## Generalised Debye decay of contact and doping layers

### Statement and conventions

Let $\psi(x)$ be the electrostatic potential in a semiconductor at thermal equilibrium, $n$ and $p$ the electron and hole densities, and $C$ the net density of ionised donors minus ionised acceptors. The elementary charge is $q>0$, the permittivity is $\varepsilon$, and $V_T=k_BT/q$. Deep in a region of uniform $C$ the potential takes its neutral value $\psi_0$ and the densities satisfy

$$
n_0-p_0=C,\qquad n_0p_0=n_i^2. \tag{1}
$$

Since $(n_0+p_0)^2=(n_0-p_0)^2+4n_0p_0$, the total carrier density is

$$
S\equiv n_0+p_0=\sqrt{C^2+4n_i^2}. \tag{2}
$$

**Result.** Let $\varphi=\psi-\psi_0$ be a disturbance imposed at $x=0$, with $|\varphi(0)|\ll V_T$. In the region $x>0$, to leading order in $\varphi(0)/V_T$,

$$
\varphi(x)=\varphi(0)\,e^{-x/L_s},\qquad 
L_s=\sqrt{\frac{\varepsilon V_T}{q\sqrt{C^2+4n_i^2}}}. \tag{3}
$$

Define the extrinsic and intrinsic Debye lengths by $L_C^2=\varepsilon V_T/(q|C|)$ and $L_i^2=\varepsilon V_T/(2qn_i)$. Squaring $L_s^{-2}$ gives

$$
\frac1{L_s^4}=\frac1{L_C^4}+\frac1{L_i^4}. \tag{4}
$$

Hence $L_s\to L_C$ for $|C|\gg 2n_i$ and $L_s\to L_i$ for $|C|\ll 2n_i$. The two lengths are equal at the crossover $|C|=2n_i$.

### Values for doped germanium

Take n-type germanium at 300 K with $C=$ 10¹³ cm⁻³. The relative permittivity is 16.2 (compiled value, Ioffe Institute, 300 K), and the intrinsic density is an assumed $n_i=$ 2 × 10¹³ cm⁻³. The lengths below therefore belong to this model. The ratio $C/(2n_i)$ is 0.250, on the intrinsic side of the crossover.

Debye lengths $L_s$, $L_C$ and $L_i$ are plotted against the net doping $C$ for this model, with the temperature held at 300 K, the relative permittivity at 16.2 and $n_i$ at 2 × 10¹³ cm⁻³. The curve of $L_s$ follows the constant $L_i$ at low doping and bends towards the falling $L_C$ at high doping. It lies below both, and the two limiting lengths cross at $C=2n_i$.

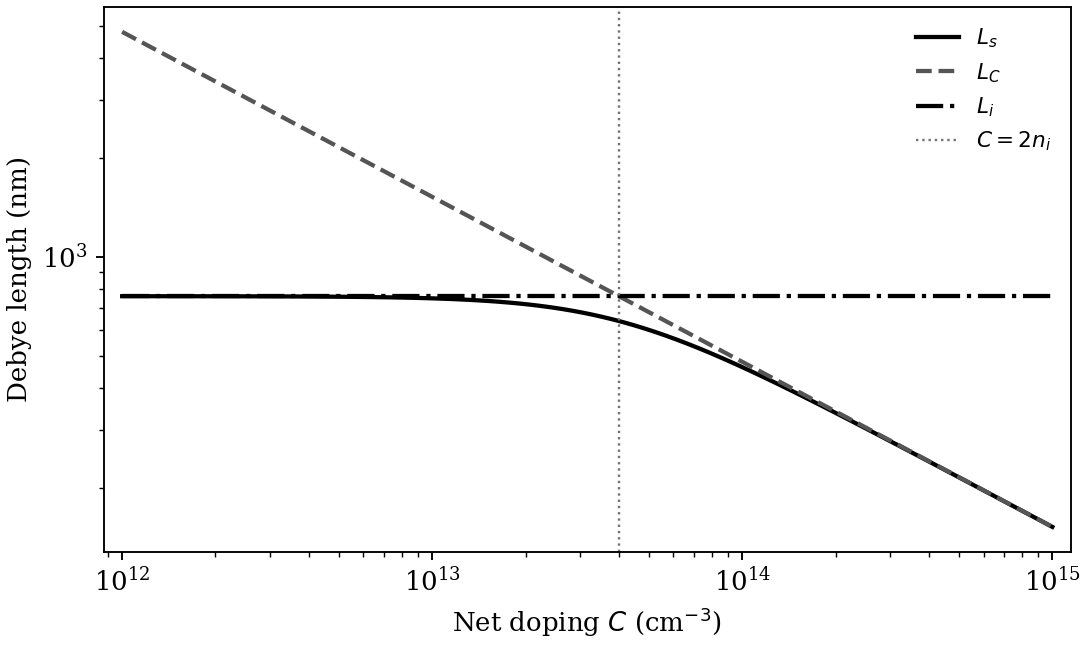

| Quantity | Value |
|---|---|
| $V_T$ | 25.9 mV |
| $n_0$ | 2.56 × 10¹³ cm⁻³ |
| $p_0$ | 1.56 × 10¹³ cm⁻³ |
| $L_C$ | 1520 nm |
| $L_i$ | 761 nm |
| $L_s$ | 749 nm |

### First derivation: zero currents and a first integral

With mobilities $\mu_n,\mu_p>0$ and the Einstein relation $D=\mu V_T$ for each carrier, the drift-diffusion currents are

$$
J_n=q\mu_n\left(V_Tn'-n\psi'\right),\qquad
J_p=-q\mu_p\left(V_Tp'+p\psi'\right).
$$

At equilibrium both vanish, so $(\ln n)'=\psi'/V_T$ and $(\ln p)'=-\psi'/V_T$. Integrate from the neutral interior, and write $u=\varphi/V_T$:

$$
n=n_0e^{u},\qquad p=p_0e^{-u}.
$$

Poisson's equation is $\varepsilon\psi''=q(n-p-C)$. Substituting $C=n_0-p_0$ gives

$$
u''=\frac{q}{\varepsilon V_T}\left[n_0(e^u-1)-p_0(e^{-u}-1)\right]. \tag{5}
$$

Multiply by $u'$ and integrate. The conditions $u\to0$ and $u'\to0$ as $x\to\infty$ fix the constant:

$$
(u')^2=\frac{2q}{\varepsilon V_T}\,G(u),\qquad
G(u)=n_0(e^u-1-u)+p_0(e^{-u}-1+u). \tag{6}
$$

Here $G(0)=G'(0)=0$ and $G''(u)=n_0e^u+p_0e^{-u}>0$. Thus $G>0$ for $u\ne0$, so $u'$ cannot vanish at nonzero $u$, and $u$ moves monotonically from $u_0=u(0)$ towards zero.

The second and third derivatives of $G$ at zero are $n_0+p_0=S$ and $n_0-p_0=C$. Therefore

$$
G(u)=\frac{S}{2}u^2\left[1+\frac{C}{3S}u+O(u^2)\right]. \tag{7}
$$

Insert this in (6) and take the root that points towards zero:

$$
u'=-\frac{u}{L_s}\left[1+\frac{C}{6S}u+O(u^2)\right],\qquad
L_s^2=\frac{\varepsilon V_T}{qS}.
$$

Separation of variables between $u_0$ and $u(x)$ gives

$$
\frac{x}{L_s}=\ln\frac{u_0}{u}-\frac{C}{6S}(u_0-u)+O(u_0^2). \tag{8}
$$

Because $|u|\le|u_0|$, the terms after the logarithm are $O(u_0)$ at every $x>0$. Exponentiation yields

$$
u(x)=u_0e^{-x/L_s}\left[1+O(u_0)\right],
$$

which is (3) once (2) is used for $S$.

Equation (8) also gives the first nonlinear correction. The distance $x_e$ over which $u$ falls from $u_0$ to $u_0/e$ is

$$
x_e=\sqrt{\frac{\varepsilon V_T}{2q}}\int_{u_0/e}^{u_0}\frac{dv}{\sqrt{G(v)}}
=L_s\left[1-\frac{C}{6S}\left(1-e^{-1}\right)u_0+O(u_0^2)\right]
$$

for $u_0>0$. In the germanium model, a disturbance $\varphi(0)=$ 1 mV gives $x_e=$ 748.46 nm by quadrature of the integral, against $L_s=$ 749.22 nm.

### Second derivation: minimum of the free energy

This route uses neither currents nor mobilities. Treat the carriers as classical ideal gases with effective densities of states $N_c,N_v$ and band edges $E_c,E_v$ taken in the neutral region. Their free energy densities are

$$
f_n=k_BT\,n\left[\ln\frac{n}{N_c}-1\right]+E_cn,\qquad
f_p=k_BT\,p\left[\ln\frac{p}{N_v}-1\right]-E_vp.
$$

Let $\zeta$ be the common Fermi level. Equilibrium minimises the grand potential per unit area,

$$
\Omega=\int\left[f_n+f_p-\zeta(n-p)+\frac{\varepsilon}{2}\mathcal E^2\right]dx,
$$

where the field $\mathcal E$ obeys Gauss's law. In the uniform neutral state $\mathcal E=0$, and stationarity requires

$$
k_BT\ln\frac{n_0}{N_c}+E_c=\zeta,\qquad
k_BT\ln\frac{p_0}{N_v}-E_v=-\zeta.
$$

Adding these gives $n_0p_0=N_cN_ve^{-(E_c-E_v)/k_BT}\equiv n_i^2$. With neutrality, (1) and (2) follow.

Now place a small fixed charge $\sigma$ per unit area at $x=0$ in an infinite uniform region. Write $n=n_0+a$ and $p=p_0+b$. The linear terms in $f_n+f_p-\zeta(n-p)$ cancel by stationarity. To second order,

$$
\Delta\Omega=\int\left[\frac{k_BT}{2n_0}a^2+\frac{k_BT}{2p_0}b^2+\frac{\varepsilon}{2}\mathcal E^2\right]dx,
\qquad
\varepsilon\mathcal E'=\rho=q(b-a)+\sigma\delta(x).
$$

Use the Fourier convention $g(x)=\int g_k e^{ikx}\,dk/2\pi$. Gauss's law becomes $ik\varepsilon\mathcal E_k=\rho_k$, with $\rho_k=q(b_k-a_k)+\sigma$, and

$$
\Delta\Omega=\int\frac{dk}{2\pi}\left[\frac{k_BT}{2n_0}|a_k|^2+\frac{k_BT}{2p_0}|b_k|^2+\frac{|\rho_k|^2}{2\varepsilon k^2}\right]. \tag{9}
$$

The quadratic form is positive definite in $a_k,b_k$, so its stationary point is its unique minimum. The conditions are

$$
a_k=\frac{n_0q}{k_BT}\frac{\rho_k}{\varepsilon k^2},\qquad
b_k=-\frac{p_0q}{k_BT}\frac{\rho_k}{\varepsilon k^2}. \tag{10}
$$

Insert them in the definition of $\rho_k$:

$$
\rho_k=\sigma-\frac{\kappa^2}{k^2}\rho_k,\qquad
\kappa^2=\frac{q^2(n_0+p_0)}{\varepsilon k_BT}=\frac{qS}{\varepsilon V_T}=\frac1{L_s^2}.
$$

Thus $\rho_k=\sigma k^2/(k^2+\kappa^2)$. The potential disturbance, from $\mathcal E=-\varphi'$, is

$$
\varphi_k=\frac{\rho_k}{\varepsilon k^2}=\frac{\sigma}{\varepsilon(k^2+\kappa^2)}.
$$

The Fourier transform of $e^{-\kappa|x|}/(2\kappa)$ is $1/(k^2+\kappa^2)$, so

$$
\varphi(x)=\frac{\sigma L_s}{2\varepsilon}\,e^{-|x|/L_s}. \tag{11}
$$

**Contact layer.** Suppose a contact at $x=0$ fixes $\varphi(0)=\varphi_c$. Choose $\sigma=2\varepsilon\varphi_c/L_s$ in (11). For $x>0$ this solution satisfies Gauss's law and the local stationarity conditions, takes the required boundary value and vanishes in the interior. It is therefore the contact layer (3).

**Doping layer.** A small doping change $\delta C(x)$ is a superposition of sheets $q\,\delta C(x')\,dx'$. If $\delta C$ is a constant for $x>0$ and zero for $x<0$, integration of (11) gives

$$
\varphi(x)=\frac{V_T\,\delta C}{S}
\begin{cases}
\tfrac12e^{x/L_s}, & x<0,\\[2pt]
1-\tfrac12e^{-x/L_s}, & x>0.
\end{cases} \tag{12}
$$

Here $\varphi$ is measured from the neutral potential on the left. The limit $V_T\,\delta C/S$ on the right agrees with the neutral relation $\psi_0=V_T\operatorname{arsinh}(C/2n_i)$, with its zero at $n=p=n_i$, because $d\psi_0/dC=V_T/S$. The deviation from the local neutral potential decays with $L_s$ on both sides, to first order in $\delta C/S$.

### What each route assumes

Both routes assume one-dimensional equilibrium, constant temperature and permittivity, fixed ionised dopants, nondegenerate carriers and constant band parameters. Both treat the undisturbed region as uniform and neutral.

**The first route** assumes drift-diffusion currents with nonzero mobilities and the Einstein relation. It takes the mass-action law in (1) as a premise. Its domain is a half-space in which $u$ and $u'$ vanish far from the boundary. Equation (6) holds for any amplitude under these premises; the condition $|u_0|\ll1$ enters at (7).

**The second route** assumes local ideal-gas free energies, a common Fermi level and electrostatic energy in a linear dielectric. It derives the mass-action law and needs no transport law. It uses an infinite uniform region for the Fourier transform and a quadratic expansion from the start, which requires $|a|\ll n_0$ and $|b|\ll p_0$. By (10), $a/n_0=\varphi/V_T$ and $b/p_0=-\varphi/V_T$ in real space, so both requirements reduce to $|\varphi|\ll V_T$, the same amplitude condition as in the first route.